# Inversion doubling and tunnelling multiplets in the partition function

## Statement

When an internal coordinate of a molecule has $n$ equivalent potential wells, a vibrational state of one well belongs to a group of $n$ states, one per well. Tunnelling splits this group into a *tunnelling multiplet*. Below, $k$ is the Boltzmann constant, $\beta=1/kT$, $\Delta$ is the splitting between the two levels of a doublet or of a threefold multiplet, and $x=\beta\Delta$. The *centroid* $\bar E$ is the mean energy of the $n$ states, each counted once. Four results hold under the premises of the next section.

**1. Doublet.** Two states at $\bar E\mp\Delta/2$ contribute to the partition function

$$z_2=2e^{-\beta\bar E}\cosh\frac x2=2e^{-\beta\bar E}\left[1+\frac{x^2}{8}+O(x^4)\right].\tag{1}$$

**2. Threefold torsional multiplet.** A nondegenerate A level at $\bar E-2\Delta/3$ and a doubly degenerate E level at $\bar E+\Delta/3$, with each state counted once, contribute

$$z_3=e^{-\beta\bar E}\left(e^{2x/3}+2e^{-x/3}\right)=3e^{-\beta\bar E}\left[1+\frac{x^2}{9}+\frac{x^3}{81}+O(x^4)\right].\tag{2}$$

**3. Second order about the centroid.** Let the levels of a multiplet carry temperature-independent weights with sum $G$. Let $E_g$ be their weighted mean energy, $\mu_2$ their weighted variance and $W$ the distance from the lowest to the highest level. Their contribution is

$$z=Ge^{-\beta E_g}\Phi,\qquad \ln\Phi=\tfrac12\beta^2\mu_2+O(\beta^3),\qquad 0\le\ln\Phi\le\frac{(\beta W)^2}{8}.\tag{3}$$

For equally weighted states $E_g=\bar E$. Nuclear-spin weights can move $E_g$ away from $\bar E$.

**4. Symmetry number.** For an inverting pyramidal molecule XY$_3$, the partition function $q$ of rotation, inversion and nuclear spin is related to the partition function $q_{\rm well}$ of the molecule confined to one well at energy $\bar E$ by

$$q=q_{\rm well}\left[\cosh\frac x2+a\sinh\frac x2\right].\tag{4}$$

The coefficient $a$ is independent of $\Delta$, obeys $|a|\le1$ and tends to zero in the limit of classical rotation. In that limit $q/q_{\rm cl}\to1$, where

$$q_{\rm cl}=d^3\,\frac{R_{\rm cl}}{6}\,2e^{-\beta\bar E}\cosh\frac x2=d^3\,\frac{R_{\rm cl}}{3}\,e^{-\beta\bar E}\cosh\frac x2.\tag{5}$$

Here $d$ is the number of spin states of a Y nucleus and $R_{\rm cl}$ is the classical rotational partition function without a symmetry number. Both inversion levels with symmetry number $\sigma=6$ thus equal one pyramidal well with $\sigma=3$, up to the factor $\cosh(x/2)$.

## Premises

**P1. Equilibrium.** The molecules form an ideal gas whose translation obeys Maxwell–Boltzmann statistics and factors out. All internal states, including the nuclear-spin modifications, are in thermal equilibrium. The electrons and the small-amplitude vibrations stay in nondegenerate ground states that are unchanged by permutations of identical nuclei, and their factors are omitted.

**P2. Multiplet.** The Hamiltonian $H$ of the tunnelling coordinate is real and leaves invariant the space spanned by $n$ real orthonormal functions $|j\rangle$, $j=0,\dots,n-1$, one for each well. A symmetry operation that commutes with $H$ permutes these functions cyclically. For inversion, $n=2$ and the operation reverses the inversion coordinate $\rho$. For torsion, $n=3$ and it advances the torsional angle by $2\pi/3$. One multiplet is treated; several multiplets contribute additively, each with its own $\bar E$ and $\Delta$.

**P3. Separability.** The torsion is that of a Y$_3$ top on a frame held fixed. For the inverting molecule the energy is the sum of an inversion energy and the energy of a rigid symmetric top,

$$E_{JK}=BJ(J+1)+(C-B)K^2.\tag{6}$$

The rotational constants $B$ and $C$ are positive energies, the same for both members of the doublet. The quantum numbers are $J=0,1,2,\dots$ and the projections $K$ on the top axis and $M$ on a space-fixed axis, each running from $-J$ to $J$.

**P4. Identical nuclei.** The three Y nuclei have spin $I$, so that $d=2I+1$, and the energy does not depend on their spin state. By the symmetrization postulate the total wavefunction is unchanged by a cyclic permutation of the three and is multiplied by $\eta=(-1)^{2I}$ when two are exchanged. The spin degeneracy of all other nuclei is a constant factor and is omitted.

## Derivation

### Step 1. The levels of the multiplet

By P2 the diagonal elements $\langle j|H|j\rangle$ are equal. The trace of a matrix is the sum of its eigenvalues, so their common value is the centroid:

$$\langle j|H|j\rangle=\frac1n\operatorname{Tr}H=\bar E.$$

This energy of a localized state is what is meant here by the energy of one well.

For $n=2$ there is one independent off-diagonal element. For $n=3$ the cyclic symmetry gives $H_{01}=H_{12}=H_{20}$, and since $H$ is real and symmetric the other three elements have the same value. In both cases call this element $-t$. With $\mathbf 1$ the unit matrix and $U$ the matrix whose entries are all 1,

$$H=\bar E\,\mathbf 1-t\,(U-\mathbf 1).$$

The tunnelling term has zero trace and so leaves the centroid in place. The matrix $U$ multiplies the vector $(1,\dots,1)$ by $n$ and annihilates every vector orthogonal to it. Hence $H$ has one eigenvalue $\bar E-(n-1)t$ and $n-1$ eigenvalues $\bar E+t$. The splitting is defined as the second of these minus the first, $\Delta=nt$, and may have either sign.

For $n=2$ the eigenstates are even and odd under $\rho\to-\rho$:

$$|\pm\rangle=\frac{|0\rangle\pm|1\rangle}{\sqrt2},\qquad \varepsilon_\pm=\bar E\mp\frac\Delta2.\tag{7}$$

For $n=3$ put $\omega=e^{2\pi i/3}$ and form the combinations $3^{-1/2}\sum_j\omega^{mj}|j\rangle$ with $m=0,\pm1$. The cyclic operation multiplies each of them by a cube root of unity. The state $m=0$ is the uniform vector and is called A. The states $m=\pm1$ are orthogonal to it, because $1+\omega+\omega^2=0$, and form the level E. The energies are

$$\varepsilon_{\rm A}=\bar E-\frac{2\Delta}{3},\qquad \varepsilon_{\rm E}=\bar E+\frac{\Delta}{3}.\tag{8}$$

### Step 2. Expansion about the weighted centroid

Take levels $\varepsilon_i$ with constant weights $g_i>0$, and define

$$G=\sum_ig_i,\qquad p_i=\frac{g_i}{G},\qquad E_g=\sum_ip_i\varepsilon_i,\qquad \delta_i=\varepsilon_i-E_g,\qquad \mu_r=\sum_ip_i\delta_i^{\,r}.$$

Taking the factor $Ge^{-\beta E_g}$ out of $z=\sum_ig_ie^{-\beta\varepsilon_i}$ leaves

$$\Phi=\sum_ip_ie^{-\beta\delta_i}=1-\beta\mu_1+\frac{\beta^2\mu_2}{2}-\frac{\beta^3\mu_3}{6}+\dots$$

The definition of $E_g$ makes $\mu_1=0$. Then $\Phi-1$ starts at order $\beta^2$, its square starts at order $\beta^4$, and

$$L(\beta)\equiv\ln\Phi=\frac{\beta^2\mu_2}{2}-\frac{\beta^3\mu_3}{6}+O(\beta^4).\tag{9}$$

To bound $L$ at any temperature, let $\langle\cdot\rangle$ denote the average with the probabilities $p_ie^{-\beta\delta_i}/\Phi$. Differentiation with respect to $\beta$ gives

$$L'=-\langle\delta\rangle,\qquad L''=\langle\delta^2\rangle-\langle\delta\rangle^2.$$

Thus $L''$ is a variance and is not negative. A variance does not exceed the mean square distance from any fixed point, and every level lies within $W/2$ of the midpoint between the extreme levels. Therefore $0\le L''\le W^2/4$. Since $L(0)=L'(0)=0$, Taylor's theorem with the integral remainder gives

$$L(\beta)=\int_0^\beta(\beta-s)\,L''(s)\,ds,$$

which lies between 0 and $(W^2/4)(\beta^2/2)$. This proves (3).

For two levels, let the fraction $p$ of the weight belong to a level $\varepsilon$ and the fraction $1-p$ to the level $\varepsilon+\Delta$. Then $E_g=\varepsilon+(1-p)\Delta$, and the deviations are $-(1-p)\Delta$ and $p\Delta$. The moments are $\mu_2=p(1-p)\Delta^2$ and $\mu_3=p(1-p)(2p-1)\Delta^3$, so (9) becomes

$$\ln\Phi=\frac{p(1-p)}{2}\,x^2+\frac{p(1-p)(1-2p)}{6}\,x^3+O(x^4).\tag{10}$$

### Step 3. The doublet and the threefold multiplet

The two levels (7) give

$$z_2=e^{-\beta\bar E}\left(e^{x/2}+e^{-x/2}\right)=2e^{-\beta\bar E}\cosh\frac x2.$$

The series of the hyperbolic cosine completes (1). The function is even in $x$, so the sign of $\Delta$ drops out, and the coefficient 1/8 agrees with (10) at $p=1/2$.

The levels (8), with E counted twice, give the closed form in (2). Its two terms expand as

$$e^{2x/3}=1+\frac{2x}{3}+\frac{2x^2}{9}+\frac{4x^3}{81}+\dots,\qquad 2e^{-x/3}=2-\frac{2x}{3}+\frac{x^2}{9}-\frac{x^3}{81}+\dots$$

The linear terms cancel, and the sum is $3+x^2/3+x^3/27+O(x^4)$. Taking out the factor 3 completes (2), in agreement with (10) at $p=1/3$. The order of the A and E levels, which is the sign of $\Delta$, first appears in the cubic term.

If the zero of energy is put at the level $\varepsilon_+$, the doublet sum reads

$$1+e^{-x}=2e^{-x/2}\cosh\frac x2.$$

Its term linear in $x$ comes from $e^{-x/2}$, which is $e^{-\beta\bar E}$ with $\bar E=\Delta/2$. A factor of this form adds the constant $\bar E$ to the energy and to the free energy, and it leaves the entropy and the heat capacity unchanged.

### Step 4. Thermodynamic functions

Compare the split multiplet with an unsplit level of the same weight $G$ at $E_g$. The ratio of their partition functions is $\Phi$. The canonical relations $F=-kT\ln z$, $U=-\partial\ln z/\partial\beta$, $S=(U-F)/T$ and $C_V=\partial U/\partial T$, with $U$ now the internal energy, give the differences per molecule:

$$\delta F=-kTL,\qquad \delta U=-L',\qquad \delta S=k(L-\beta L'),\qquad \delta C_V=k\beta^2L''.$$

By (9) their leading terms are

$$\delta F\simeq-\frac{\mu_2}{2kT},\qquad \delta U\simeq-\frac{\mu_2}{kT},\qquad \delta S\simeq-\frac{k\beta^2\mu_2}{2},\qquad \delta C_V\simeq k\beta^2\mu_2,$$

with $\mu_2=\Delta^2/4$ for (1) and $\mu_2=2\Delta^2/9$ for (2). The signs hold at every temperature. The bounds of Step 2 give $\delta F\le0$ and $\delta C_V\ge0$. The function $L'$ starts from zero and does not decrease, so $\delta U\le0$. The function $L-\beta L'$ starts from zero and has the derivative $-\beta L''\le0$, so $\delta S\le0$.

For the doublet, $L=\ln\cosh(x/2)$ yields

$$\delta U=-\frac\Delta2\tanh\frac x2,\qquad \frac{\delta S}{k}=\ln\cosh\frac x2-\frac x2\tanh\frac x2,\qquad \frac{\delta C_V}{k}=\frac{(x/2)^2}{\cosh^2(x/2)}.\tag{11}$$

### Step 5. Nuclear-spin weights of the threefold top

The number of states allowed by P4 is the trace of the projector onto the allowed symmetry. Its spin part follows from the $d^3$ product states of the three spins. A permutation maps a product state onto itself when the spin projections within each of its cycles are equal, and onto an orthogonal state otherwise. Its trace is therefore $d^3$ for the identity, $d^2$ for an exchange of two nuclei and $d$ for a cyclic permutation.

Torsion carries out the cyclic permutations. An exchange of two nuclei reverses their cyclic order around the top, which torsion cannot do. The exchange condition thus fixes the wavefunction for the reversed order and places no restriction on the states of a given order. The projector is the average over the identity and the two cyclic permutations, and the torsional state $m$ has the weight $[d^3+d(\omega^m+\omega^{-m})]/3$. For the A state and for each of the two E states this is

$$g_{\rm A}=\frac{d^3+2d}{3},\qquad g_{\rm E}=\frac{d^3-d}{3}.$$

The weighted sum over the levels (8) is

$$z=\frac{d^3}{3}\,z_3+\frac{2d}{3}\,e^{-\beta\bar E}\left(e^{2x/3}-e^{-x/3}\right).\tag{12}$$

The first term is (2), multiplied by the spin degeneracy and divided by the torsional symmetry number 3. The second term arises from the cyclic permutations and starts at first order in $x$.

This linear term is a shift of the centroid. The total weight is $G=g_{\rm A}+2g_{\rm E}=d^3$, and the A level holds the fraction $p=(d^2+2)/3d^2$ of it. Hence

$$E_g=\varepsilon_{\rm A}+(1-p)\Delta=\bar E-\frac{2\Delta}{3d^2}.$$

About $E_g$ the splitting enters at second order, by (10). For three protons, $d=2$ and $p=1/2$, so that (12) becomes $z=8e^{-\beta E_g}\cosh(x/2)$ with $E_g=\bar E-\Delta/6$.

### Step 6. Rotation, inversion and spin of XY₃

With both wells accessible, all six permutations $P$ of the Y nuclei act within the space of rotation, inversion and spin states. Let $\chi(P)$ be 1 for the identity and the cyclic permutations, and $\eta$ for the three exchanges. The projector onto the allowed states is $\frac16\sum_P\chi(P)P$. It commutes with the total Hamiltonian $H_{\rm tot}$, so

$$q=\frac16\sum_P\chi(P)\operatorname{Tr}\left(Pe^{-\beta H_{\rm tot}}\right).\tag{13}$$

By P3 and P4 each trace is a product of a spin trace, known from Step 5, a rotational trace and an inversion trace.

To find the last two, attach axes to the labelled Y nuclei. The top axis is normal to their plane, with its sense given by the right-hand rule for the order 1, 2, 3. A second axis points from the centre of the triangle to nucleus 1. The coordinate $\rho$ is the signed height of X above the plane, measured along the top axis.

*The identity* has the rotational trace

$$R_1=\sum_{J=0}^\infty(2J+1)\sum_{K=-J}^{J}e^{-\beta E_{JK}},\tag{14}$$

where $2J+1$ counts the values of $M$.

*A cyclic permutation* turns the axes by $\pm2\pi/3$ about the top axis and leaves $\rho$ unchanged. It multiplies a rotational state by $e^{\pm2\pi iK/3}$. The sine terms cancel between $K$ and $-K$, so both cyclic permutations have the rotational trace

$$R_3=\sum_{J=0}^\infty(2J+1)\sum_{K=-J}^{J}\cos\frac{2\pi K}{3}\,e^{-\beta E_{JK}}.\tag{15}$$

*An exchange* of nuclei 2 and 3 keeps the second axis and reverses the top axis. It is a rotation of the axes by $\pi$, and since X has not moved it also sends $\rho$ to $-\rho$. It therefore multiplies $|\pm\rangle$ by $\pm1$ and turns $K$ into $-K$, so that states with $K\ne0$ have no diagonal element. A state with $K=0$ is a spherical harmonic of the direction of the top axis and acquires the factor $(-1)^J$ when that direction is reversed. The rotational trace is

$$R_2=\sum_{J=0}^\infty(-1)^J(2J+1)\,e^{-\beta BJ(J+1)}.\tag{16}$$

The three exchanges are conjugate in the permutation group and have equal traces.

Collecting the six terms of (13) for each inversion level gives

$$q=w_+e^{-\beta\varepsilon_+}+w_-e^{-\beta\varepsilon_-},\qquad w_\pm=\frac16\left(d^3R_1+2dR_3\pm3\eta d^2R_2\right).\tag{17}$$

Now confine the molecule to the well with $\rho>0$, at energy $\bar E$. An exchange leads to the other well and, as in Step 5, imposes no restriction within the first. The projector is the average over the identity and the two cyclic permutations, so

$$q_{\rm well}=\frac13\left(d^3R_1+2dR_3\right)e^{-\beta\bar E}=(w_++w_-)\,e^{-\beta\bar E}.\tag{18}$$

Insert (7) into (17), write $e^{\pm x/2}=\cosh(x/2)\pm\sinh(x/2)$ and divide by (18). The result is (4), with

$$a=\frac{w_+-w_-}{w_++w_-}=\frac{3\eta d\,R_2}{d^2R_1+2R_3}.\tag{19}$$

This expression does not contain $\Delta$. Each of $w_\pm$ is a sum of Boltzmann factors over allowed states and is not negative, so $|a|\le1$. For $\Delta=0$, (4) gives $q=q_{\rm well}$ at every temperature: the second well doubles the number of spatial states, and the exchange condition removes half of the combined states.

The relative change caused by tunnelling is

$$\frac{q}{q_{\rm well}}-1=\left(\cosh\frac x2-1\right)+a\sinh\frac x2.\tag{20}$$

The first term starts as $x^2/8$. The second, the exchange term, starts as $ax/2$ and expresses the unequal weights of the two levels. Since $\cosh(x/2)-1=\tanh(x/4)\sinh(x/2)$, the exchange term is the smaller in magnitude when $|a|<\tanh(|x|/4)$.

### Step 7. The limit of classical rotation

Put $b=\beta B$ and let $b\to0$ at fixed $C/B$. In the variables $y=\sqrt b\,(J+\frac12)$ and $v=\sqrt b\,K$,

$$\beta E_{JK}=y^2+\left(\frac CB-1\right)v^2-\frac b4,\qquad 2J+1=\frac{2y}{\sqrt b}.$$

The pairs $(J,K)$ form a grid with cells of area $b$ in the region $|v|<y$. Thus $b^{3/2}R_1$ is a Riemann sum, and

$$b^{3/2}R_1\to\int_{-\infty}^{\infty}dv\,e^{-(C/B-1)v^2}\int_{|v|}^\infty2y\,e^{-y^2}dy=\int_{-\infty}^{\infty}e^{-Cv^2/B}\,dv=\sqrt{\frac{\pi B}{C}}.$$

It follows that $R_1/R_{\rm cl}\to1$, with

$$R_{\rm cl}=\sqrt{\frac{\pi(kT)^3}{B^2C}}.\tag{21}$$

Next divide the terms of $R_1$ into three classes according to the remainder of $K$ on division by 3. Each class is a Riemann sum for the same integral with cells three times as large, so each tends to one third of the total. In $R_3$ the classes carry the factors $1$, $-\frac12$ and $-\frac12$, which add to zero. Hence $R_3/R_1\to0$.

For $R_2$ put $s=J+\frac12$, so that $(-1)^J=\sin\pi s$. The summand is even in $s$, and the sum may be extended over all positive and negative half-odd values:

$$R_2=e^{b/4}\sum_ss\,\sin(\pi s)\,e^{-bs^2}.$$

The Poisson summation formula applies to this smooth, rapidly decreasing summand. It replaces the sum by $\sum_m(-1)^m\int s\sin(\pi s)\cos(2\pi ms)\,e^{-bs^2}ds$, with $m$ running over all integers. The product of sine and cosine is half the sum of two sines with wave numbers $\kappa=(1\pm2m)\pi$, and

$$\int_{-\infty}^{\infty}s\,\sin(\kappa s)\,e^{-bs^2}ds=\frac{\sqrt\pi\,\kappa}{2b^{3/2}}\,e^{-\kappa^2/4b}.$$

Collecting the terms with equal $|\kappa|$ gives

$$R_2=e^{b/4}\left(\frac\pi b\right)^{3/2}\sum_{m=0}^\infty(-1)^m(2m+1)\,e^{-\pi^2(2m+1)^2/4b}.$$

As $b\to0$ the ratio of every later term to the term $m=0$ vanishes exponentially. With (19) and (21),

$$a\simeq\frac{3\pi\eta}{d}\sqrt{\frac CB}\,\exp\left(-\frac{\pi^2kT}{4B}\right)\to0.\tag{22}$$

The bracket in (4) equals $\cosh(x/2)\,[1+a\tanh(x/2)]$, and its second factor tends to 1 whatever the value of $x$. By (18), the ratio of $q_{\rm well}$ to $d^3R_{\rm cl}e^{-\beta\bar E}/3$ tends to 1 as well. This proves (5).

The symmetry number is thus the number of permutations in the projector: six when both wells are counted and three when one is counted. Combining both levels with $\sigma=3$ would double the partition function and add $k\ln2$ per molecule to the entropy. Combining one well with $\sigma=6$ would subtract the same amount.

## Numerical illustration

Consider a model of a pyramidal hydride process gas XH$_3$ of the ammonia type, between 10 K and 100 K. The Y nuclei are protons, so $d=2$ and $\eta=-1$. The assumed parameters are $B/hc=$ 10 cm$^{-1}$, $C/hc=$ 6 cm$^{-1}$ and $\Delta/hc=$ 1 cm$^{-1}$, where $h$ is the Planck constant and $c$ the speed of light. They correspond to $B/k=$ 14.4 K and $\Delta/k=$ 1.44 K. All the results below belong to this model.

Reading (17) term by term gives the spin weights for each value of $M$. A pair of states $\pm K$ with $K\ne0$ has, in either inversion level, the weight 4 if $K$ is a multiple of 3 and the weight 2 otherwise. A state with $K=0$ has the weight $2[1\mp(-1)^J]$ in the level $\varepsilon_\pm$. It therefore occurs with weight 4 in the upper level for even $J$ and in the lower level for odd $J$, and is absent from the other level.

The table follows from (4), (5) and (14)–(21), with the sums taken over $|K|\le16$ and $J-|K|\le16$.

| $T$ (K) | $x$ | $a$ | $\cosh(x/2)-1$ | $a\sinh(x/2)$ | $q/q_{\rm well}-1$ | $q/q_{\rm cl}$ |
|---|---|---|---|---|---|---|
| 10 | 0.144 | −0.562 | 0.00259 | −0.0405 | −0.0379 | 1.61 |
| 20 | 0.0719 | −0.115 | 6.47 × 10⁻⁴ | −0.00415 | −0.00350 | 1.22 |
| 30 | 0.0480 | −0.0214 | 2.88 × 10⁻⁴ | −5.14 × 10⁻⁴ | −2.27 × 10⁻⁴ | 1.12 |
| 50 | 0.0288 | −6.99 × 10⁻⁴ | 1.04 × 10⁻⁴ | −1.01 × 10⁻⁵ | 9.34 × 10⁻⁵ | 1.06 |
| 100 | 0.0144 | −1.31 × 10⁻⁷ | 2.59 × 10⁻⁵ | −9.44 × 10⁻¹⁰ | 2.59 × 10⁻⁵ | 1.03 |

At 10 K the exchange term is negative and larger in magnitude than the second-order term, so the splitting lowers $q$ below $q_{\rm well}$. Its sign is that of the contribution from $J=K=0$, a state that occurs in the upper inversion level. The two terms of (20) cancel where $a=-\tanh(x/4)$, at $T=$ 34.2 K.

Step 6 divides the change caused by tunnelling into the two terms of (20), whose magnitudes are plotted against temperature for $B/hc=$ 10 cm$^{-1}$, $C/hc=$ 6 cm$^{-1}$ and $\Delta/hc=$ 1 cm$^{-1}$. The curve for the exchange term uses the limiting form (22) of $a$ and lies close to the points from the full sums, slightly overestimating the magnitude at the lowest temperatures. The exchange term falls roughly exponentially and the second-order term only as $1/T^2$, so the second-order term dominates above the marked temperature.

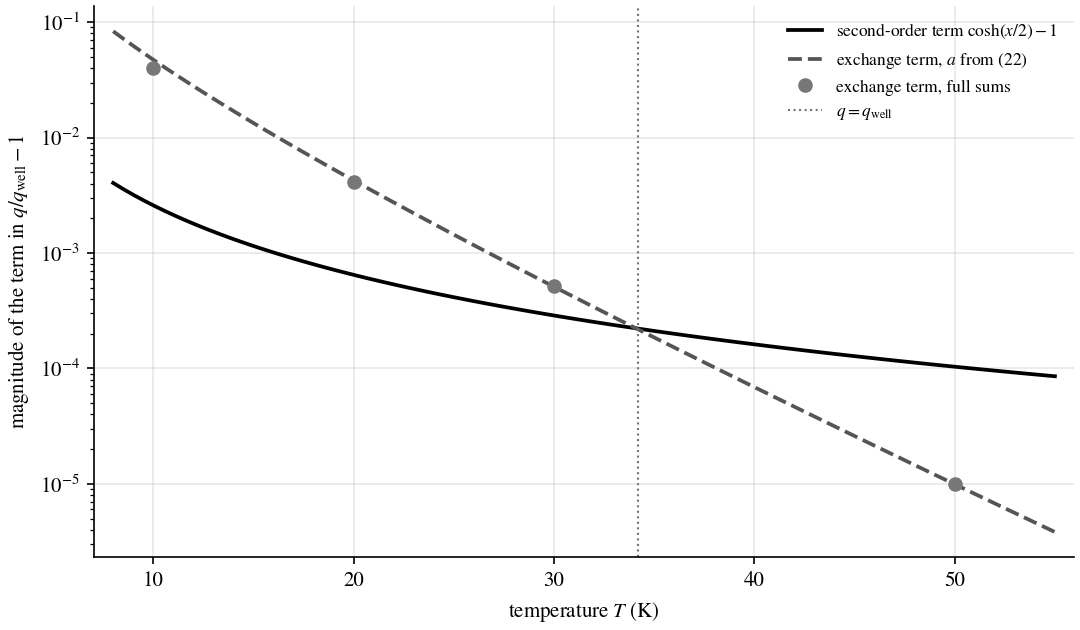

At 100 K the exchange term is less than a thousandth of the second-order term in magnitude. The ratio $q/q_{\rm cl}$ there agrees with $R_1/R_{\rm cl}=$ 1.03, so its departure from 1 comes from replacing the rotational sum by an integral. Both levels with $\sigma=6$ and one well with $\sigma=3$ give partition functions that differ by the fraction 2.59 × 10⁻⁵. The corresponding molar entropy difference from (11) is −2.15 × 10⁻⁴ J/(mol K), whereas counting both levels with $\sigma=3$ would add 5.76 J/(mol K).